# Isolated amide groups left by irreversible pairwise condensation on a partly blocked row

In a nitride ALD cycle, two neighbouring surface amide groups can condense into an imide bridge and release ammonia:

$$\mathrm{M{-}NH_2 + M{-}NH_2 \;\rightarrow\; M{-}NH{-}M + NH_3(g)}$$

Each bridge uses up two adjacent NH₂ groups. An NH₂ group whose neighbours have all been used up or were blocked from the start has no partner left. The derivation below gives the fraction of such groups when the row carries randomly placed chlorine.

## Premises and notation

1. The surface sites form an infinitely long row, and each site has two nearest neighbours.
2. Before condensation, each site independently carries chlorine with probability $b$ and NH₂ with probability $p = 1-b$, where $0<p\le 1$.
3. Chlorine is inert during the condensation step and stays in place.
4. Every adjacent pair of intact NH₂ groups condenses with the same rate constant $k>0$, independently of its surroundings.
5. Bridges do not open or move, NH₂ groups do not hop, and released NH₃ does not react again.

"Intact" means that a site still carries its original NH₂. The dimensionless time is $\tau = kt$. Let $P_n(\tau)$ be the probability that $n$ given consecutive sites are all intact. Because the row and its initial filling are statistically the same at every position, $P_n$ does not depend on where the block lies. Premise 2 gives the initial values

$$P_n(0)=p^n .$$

## Step 1: rate equations for intact blocks

By premise 5 an intact block can be lost but not formed. There are two ways to lose a block of $n$ sites:

- One of its $n-1$ internal pairs condenses. These events contribute $(n-1)P_n$ to the loss rate in units of $k$.
- An end site condenses with its neighbour outside the block. That neighbour must also be intact, so $n+1$ consecutive sites must be intact. The two ends together contribute $2P_{n+1}$.

Therefore

$$\frac{dP_n}{d\tau}=-(n-1)P_n-2P_{n+1},\qquad n=1,2,3,\dots$$

For $n=1$ there is no internal pair, and the single group is lost through its two neighbours.

## Step 2: removing the internal losses

Define

$$Q_n=e^{(n-1)\tau}P_n .$$

The product rule and the rate equation give

$$\frac{dQ_n}{d\tau}=(n-1)Q_n+e^{(n-1)\tau}\left[-(n-1)P_n-2P_{n+1}\right]=-2e^{(n-1)\tau}P_{n+1}.$$

Since $P_{n+1}=e^{-n\tau}Q_{n+1}$, this becomes

$$\frac{dQ_n}{d\tau}=-2e^{-\tau}Q_{n+1}.$$

Now replace time by

$$s=1-e^{-\tau},\qquad ds=e^{-\tau}d\tau .$$

The variable $s$ runs from 0 at the start towards 1 at long times, and

$$\frac{dQ_n}{ds}=-2Q_{n+1}.$$

## Step 3: solving for a single site

Repeated differentiation of $Q_1$ gives

$$\frac{d^mQ_1}{ds^m}=(-2)^mQ_{m+1}.$$

At $s=0$ we have $Q_{m+1}=P_{m+1}(0)=p^{m+1}$. The Taylor series about $s=0$ is therefore

$$Q_1(s)=\sum_{m=0}^{\infty}\frac{(-2s)^m}{m!}\,p^{m+1}=p\,e^{-2ps}.$$

To show that the series equals $Q_1$, consider the remainder after $M$ terms, with $M\ge1$. It is $(-2)^M Q_{M+1}(\xi)\,s^M/M!$ for some $\xi$ between 0 and $s$. A probability is at most 1, so $Q_{M+1}(\xi)\le(1-\xi)^{-M}\le(1-s)^{-M}$. The magnitude of the remainder is thus at most

$$\frac{1}{M!}\left(\frac{2s}{1-s}\right)^M,$$

which tends to zero as $M\to\infty$ for every fixed $s<1$.

Because $Q_1=P_1$, the probability that a site carries intact NH₂ is

$$P_1(\tau)=p\exp\left[-2p\left(1-e^{-\tau}\right)\right].$$

Differentiating $Q_1$ another $n-1$ times gives $Q_n=p^ne^{-2ps}$, and hence

$$P_n(\tau)=p^n e^{-(n-1)\tau}\exp\left[-2p\left(1-e^{-\tau}\right)\right].$$

## Step 4: the long-time limit

As $\tau\to\infty$, the factor $e^{-\tau}$ drives $P_2$ to zero. No adjacent intact pairs remain, so every surviving NH₂ group is isolated. The number of isolated groups per site is

$$\theta=P_1(\infty)=p\,e^{-2p}.$$

A site started with NH₂ with probability $p$. Dividing by $p$ gives the fraction of the original NH₂ groups that remains:

$$\boxed{f=\frac{\theta}{p}=e^{-2p}=e^{-2(1-b)}}$$

For a row without chlorine, $p=1$ and $f=e^{-2}$, which is 0.135. Chlorine raises $f$ because it removes possible partners.

The two measures $f$ and $\theta$ have different denominators. The fraction $f$ counts survivors per original NH₂ group, while $\theta$ counts them per site. From

$$\frac{d\theta}{dp}=(1-2p)e^{-2p},$$

the density $\theta$ is largest at $p=1/2$. Starting from a row without chlorine, blocking sites therefore increases the density of isolated groups until half the sites are blocked. Beyond that point, the loss of original NH₂ groups outweighs the higher survival fraction.

Each bridge consumes two groups and releases one NH₃ molecule. The number of bridges per site, equal to the number of NH₃ molecules released per site, is

$$\beta=\frac{p-\theta}{2}=\frac{p}{2}\left(1-e^{-2p}\right).$$

## Step 5: a second derivation from separate runs

For $b>0$, chlorine divides the row into runs of NH₂ groups that condense independently. Let $S_L$ be the mean number of groups left in a run of length $L$. Then $S_0=0$ and $S_1=1$.

For $L\ge2$, the first condensation is equally likely at each of the $L-1$ pairs. It leaves two independent runs of lengths $j$ and $L-2-j$, with $j=0,\dots,L-2$. By symmetry both pieces give the same sum, so

$$(L-1)S_L=2\sum_{j=0}^{L-2}S_j .$$

Define $G(x)=\sum_{L\ge0}S_Lx^L$, which converges for $|x|<1$ because $0\le S_L\le L$. Multiplying the recursion by $x^L$ and summing gives

$$xG'-G=\frac{2x^2}{1-x}G .$$

For $0<x<1$, division by $xG$ yields

$$\frac{d}{dx}\ln\frac{G}{x}=\frac{2x}{1-x}=-2+\frac{2}{1-x}.$$

Since $G/x\to S_1=1$ as $x\to0$, integration gives

$$G(x)=\frac{x\,e^{-2x}}{(1-x)^2}.$$

A run of length $L$ starts at a given site with probability $b^2p^L$, because chlorine must stand at both ends. The number of isolated groups per site is therefore

$$\theta=b^2\sum_{L\ge1}p^LS_L=(1-p)^2G(p)=p\,e^{-2p},$$

in agreement with Step 4.

## Numerical illustration: chlorine on a long row

Let 10 percent of the sites be blocked at random by chlorine before condensation. Then $p$ = 0.90, and the surviving fraction of the original NH₂ groups is

$f=e^{-2p}$ = 0.165, or 16.5 percent.

The following mean numbers refer to 1000 sites within the long row, after condensation has run to its limit.

| Quantity | Expression | Mean number |
|---|---|---|
| Original NH₂ groups | $Np$ | 900.0 |
| Isolated NH₂ groups at the end | $Npe^{-2p}$ | 148.8 |
| NH bridges, equal to NH₃ released | $Np(1-e^{-2p})/2$ | 375.6 |

Here $N$ is the number of sites considered. Of the isolated groups, $Npb^2$ = 9.0 had chlorine on both sides from the start. The other 139.8 had at least one NH₂ neighbour initially and lost every such neighbour to condensation with another group. Most of the isolated groups in this model row are thus stranded by the random order of condensation, rather than enclosed by chlorine at the outset.

The number of isolated NH₂ groups per site after complete condensation is plotted against the blocked fraction $b$, for all such groups ($\theta$) and for those enclosed by chlorine from the start ($pb^2$). The total passes through its maximum when half the sites are blocked. The gap between the curves is the density of groups stranded by condensation, which make up all of the isolated groups on a row without chlorine and almost none on a nearly full one.

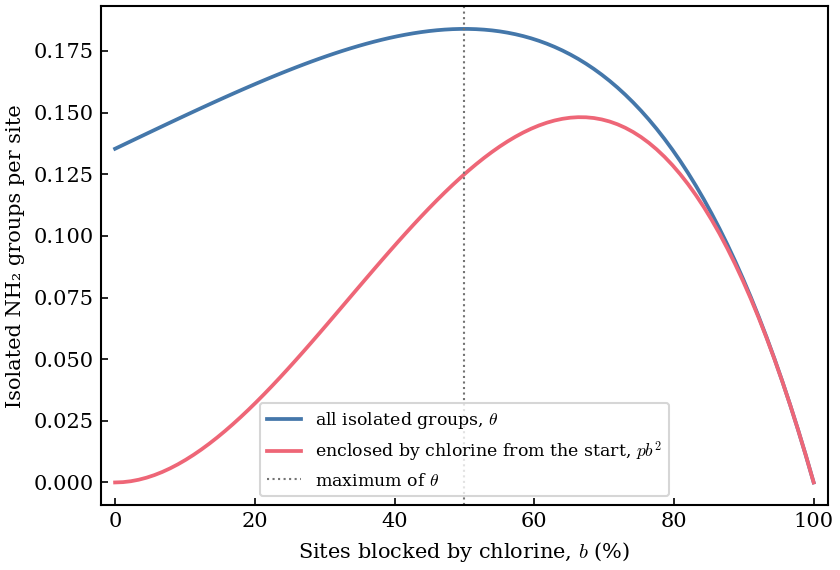

